# How does the elastic excess density of a compressed oxide respond to stress, shape, temperature and substrate?

**Question**

I have a wet thermal oxide, 500 nm thick, on a Si(001) chip 0.5 mm thick. At 293 K the oxide is under an equal biaxial compression of 0.2 GPa. How much denser is it than it would be with the stress removed? And which way, and how far, does that excess move if I change one thing at a time?

1. The compression rises to 0.3 GPa.
2. The oxide has a larger Poisson ratio.
3. The film is cut into long, narrow lines.
4. The chip is warmed by 100 K.
5. The silicon is thinned to 0.05 mm.

I would like to see the sign argued before the calculation. Also, if a density reading came out 2 % above that of a stress-free reference oxide, could my stress explain it?

**Answer**

**Premises**

Take the oxide as a homogeneous, isotropic, linear elastic film of fixed mass that does not flow or rearrange its bonds, and work to first order in the strains. Tension is positive, $x$ and $y$ lie in the film plane, and $z$ is the normal. I use a model oxide with an assumed Young's modulus $E$ = 70 GPa and an assumed Poisson ratio $\nu$ = 0.17, so the numerical results belong to this model. The sign arguments use $0<\nu<1/2$. In changes 1 to 4 the silicon is treated as rigid: it expands with temperature, but the film does not deform it.

Let $\rho_0$ be the density of the same oxide, unloaded at the same temperature. The elastic excess density is

$$\delta=\frac{\rho-\rho_0}{\rho_0}.$$

**The starting value**

A small block changes its volume by the factor $(1+\varepsilon_{xx})(1+\varepsilon_{yy})(1+\varepsilon_{zz})$, where the strains are measured from the unloaded state. Its mass is fixed, so to first order $\delta$ is minus the sum of the three strains. Hooke's law reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E},$$

with two more equations obtained by permuting the axes. Adding the three gives

$$\delta=-\frac{1-2\nu}{E}\,(\sigma_{xx}+\sigma_{yy}+\sigma_{zz}).\tag{1}$$

In a laterally uniform film, away from its edges, force balance makes $\sigma_{zz}$ independent of $z$. It vanishes at the free top surface and therefore throughout the film. With $\sigma_{xx}=\sigma_{yy}=s$, the strains are

$$\varepsilon_\parallel=\frac{(1-\nu)s}{E}=\frac{s}{M_f},\qquad \varepsilon_{zz}=-\frac{2\nu s}{E},$$

where $M_f=E/(1-\nu)$ is the biaxial modulus of the film. Hence

$$\boxed{\;\delta=-\frac{2(1-2\nu)}{E}\,s=-\frac{2(1-2\nu)}{1-\nu}\,\varepsilon_\parallel\;}\tag{2}$$

For $s$ = −0.200 GPa the film is shortened by 0.237 % in each in-plane direction and thickened by 0.0971 %. The net excess density, the starting value for all five changes, is $\delta_0$ = **0.377 %**.

**1. More compression**

*Reasoning.* Every strain is proportional to $s$, so the excess must grow in the same proportion as the compression.

*Calculation.* The slope in (2) is 1.89 % per GPa of compression. At 0.3 GPa it gives $\delta$ = 0.566 %. A tension of the same magnitude would lower the density by the same amount.

**2. A larger Poisson ratio**

*Reasoning.* The response depends on what is held fixed along with $E$. At fixed stress, a larger $\nu$ reduces the in-plane shortening and increases the thickening, and both lower $\delta$. At fixed in-plane strain the first effect is absent, so I expect a smaller drop.

*Calculation.* Differentiating the two forms of (2) gives

$$\left.\frac{\partial\delta}{\partial\nu}\right|_{s}=\frac{4s}{E},\qquad \left.\frac{\partial\delta}{\partial\nu}\right|_{\varepsilon_\parallel}=\frac{2\varepsilon_\parallel}{(1-\nu)^2}=\frac{1}{2(1-\nu)}\,\frac{4s}{E}.$$

Both are negative under compression, and the second is smaller in magnitude because $2(1-\nu)>1$. For an assumed new ratio of 0.25, the excess falls to 0.286 % at fixed stress. At fixed strain it falls to 0.316 %, while the compression rises to 0.221 GPa. As $\nu\to1/2$, both forms of (2) go to zero: the thickening then cancels the loss of area.

**3. Cutting the film into lines**

*Reasoning.* Take a line along $x$ that is much narrower than it is tall, and consider its upper part, away from the foot and the ends. Model that part as free in both transverse directions, $\sigma_{yy}=\sigma_{zz}=0$, while the substrate still fixes its length. Losing one of two equal stresses in (1) would halve $\delta$. The sideways expansion also relieves part of the lengthwise stress through the Poisson coupling, so more than half should be lost.

*Calculation.* The lengthwise strain keeps its value $\varepsilon_\parallel$, so $\sigma_{xx}=E\varepsilon_\parallel=(1-\nu)s$, with $s$ the stress before cutting. Equation (1) then gives

$$\delta_{\rm line}=\frac{1-\nu}{2}\,\delta_0.$$

The remaining compression is 0.166 GPa, and the excess is 0.157 %.

**4. Warming the chip**

*Reasoning.* The compiled linear expansion coefficient of silicon at 293 K is $\alpha_s$ = 2.6 ppm/K (Kaye and Laby Online). For the model oxide I assume $\alpha_f$ = 0.5 ppm/K, and I take both coefficients and the elastic constants as fixed over the interval. The silicon expands more than the free oxide would, so warming stretches the film, relieves some compression and lowers $\delta$.

*Calculation.* The total in-plane length of the film follows the substrate. Its elastic strain therefore changes by $(\alpha_s-\alpha_f)\Delta T$, and (2) gives

$$\Delta s=M_f(\alpha_s-\alpha_f)\Delta T,\qquad \Delta\delta=-\frac{2(1-2\nu)}{1-\nu}(\alpha_s-\alpha_f)\Delta T.$$

Warming by 100 K removes 17.7 MPa of compression and lowers $\delta$ by 0.0334 percentage points, to 0.344 %.

The unloaded density $\rho_0$ also falls, by the fraction $3\alpha_f\Delta T$. The density itself thus changes by $\Delta\rho/\rho=\Delta\delta-3\alpha_f\Delta T$, a decrease of 0.0484 %.

**5. Thinning the silicon**

*Reasoning.* No thickness appears in (2), so thinning has to act through $s$. Hold fixed the mismatch $\varepsilon_m$, defined as the in-plane strain the film would have on a rigid substrate. A thinner substrate stretches and bends more under the film, which relieves the compression. I expect $\delta$ to fall by a fraction of the order of $h/H$, the ratio of film thickness to substrate thickness.

*Calculation.* Treat the chip as a free plate whose bow is small compared with $H$, and keep the leading order in $h/H$. The in-plane stress in the silicon is then linear in $z$, which runs from $0$ at the back to $H$ at the interface. It must balance the film's force per unit width, $sh$, and have no moment about the interface:

$$\int_0^H\sigma_s\,dz=-sh,\qquad \int_0^H\sigma_s\,(H-z)\,dz=0.$$

The linear function that meets both conditions is

$$\sigma_s(z)=\frac{2sh}{H}\left(1-\frac{3z}{H}\right).$$

The silicon at the interface is therefore strained by $-4sh/(M_sH)$, where $M_s$ is its biaxial modulus. For a cubic (001) plate, zero normal stress requires a normal strain of $-2C_{12}/C_{11}$ times the in-plane strain, so

$$M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $M_s$ = 180 GPa, against $M_f$ = 84.3 GPa for the model oxide.

The film strain is the mismatch plus the interface strain, $s/M_f=\varepsilon_m-4sh/(M_sH)$, which solves to

$$s=\frac{M_f\,\varepsilon_m}{1+4\eta},\qquad \eta=\frac{M_fh}{M_sH}.$$

Thinning raises $4\eta$ from $4\eta_0$ = 0.187 % to $4\eta_1$ = 1.87 %. The excess is multiplied by $(1+4\eta_0)/(1+4\eta_1)$ and becomes 0.371 %. Thickening the film by the same factor, at fixed mismatch, gives the same $\eta$ and the same result.

**The changes side by side**

| Case | $\delta$ (%) | Change relative to $\delta_0$ (%) |
|---|---|---|
| Starting film | 0.377 | 0 |
| Compression of 0.3 GPa | 0.566 | +50.0 |
| $\nu$ = 0.25, fixed stress | 0.286 | -24.2 |
| $\nu$ = 0.25, fixed strain | 0.316 | -16.2 |
| Upper part of a narrow line | 0.157 | -58.5 |
| Warmed by 100 K | 0.344 | -8.9 |
| Silicon thinned to 0.05 mm | 0.371 | -1.7 |

**Could the stress explain a reading of 2 %?**

To first order, the excess over a reference oxide of density $\rho_{\rm ref}$ splits into two parts:

$$\frac{\rho-\rho_{\rm ref}}{\rho_{\rm ref}}=\delta+\frac{\rho_0-\rho_{\rm ref}}{\rho_{\rm ref}}.$$

For the first term to supply the whole reading, (2) would require a compression of 1.06 GPa, which is 5.3 times yours. In the model, your stress supplies 19 % of the reading. The remaining 1.6 percentage points belong to the second term, a difference in unloaded density that would remain after the stress was released elastically.

The plot below shows $\delta$ against the compression of the starting film ($E$ = 70 GPa, $\nu$ = 0.17), together with the excess left after raising $\nu$ to 0.25 or cutting the film into narrow lines. The starting film reaches the reading of 2 % only at 1.06 GPa, far beyond your 0.2 GPa. A larger Poisson ratio or cutting lowers the slope, so either would call for a still higher compression.

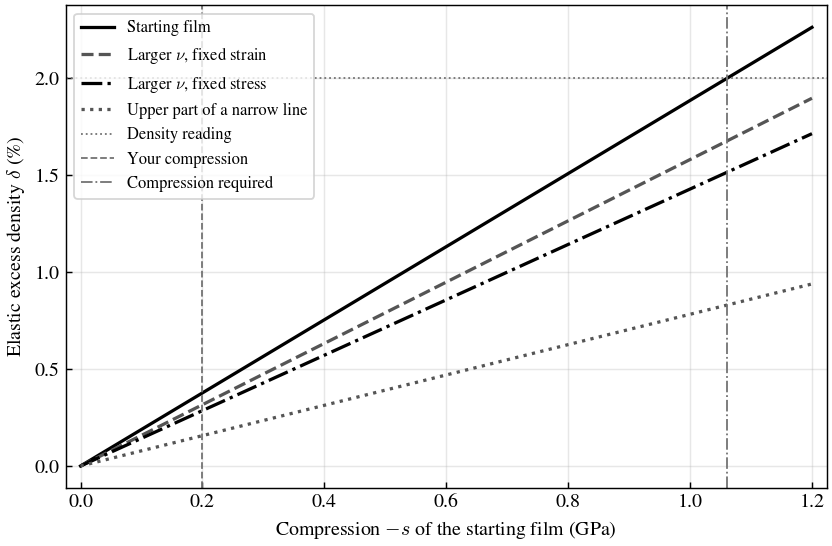

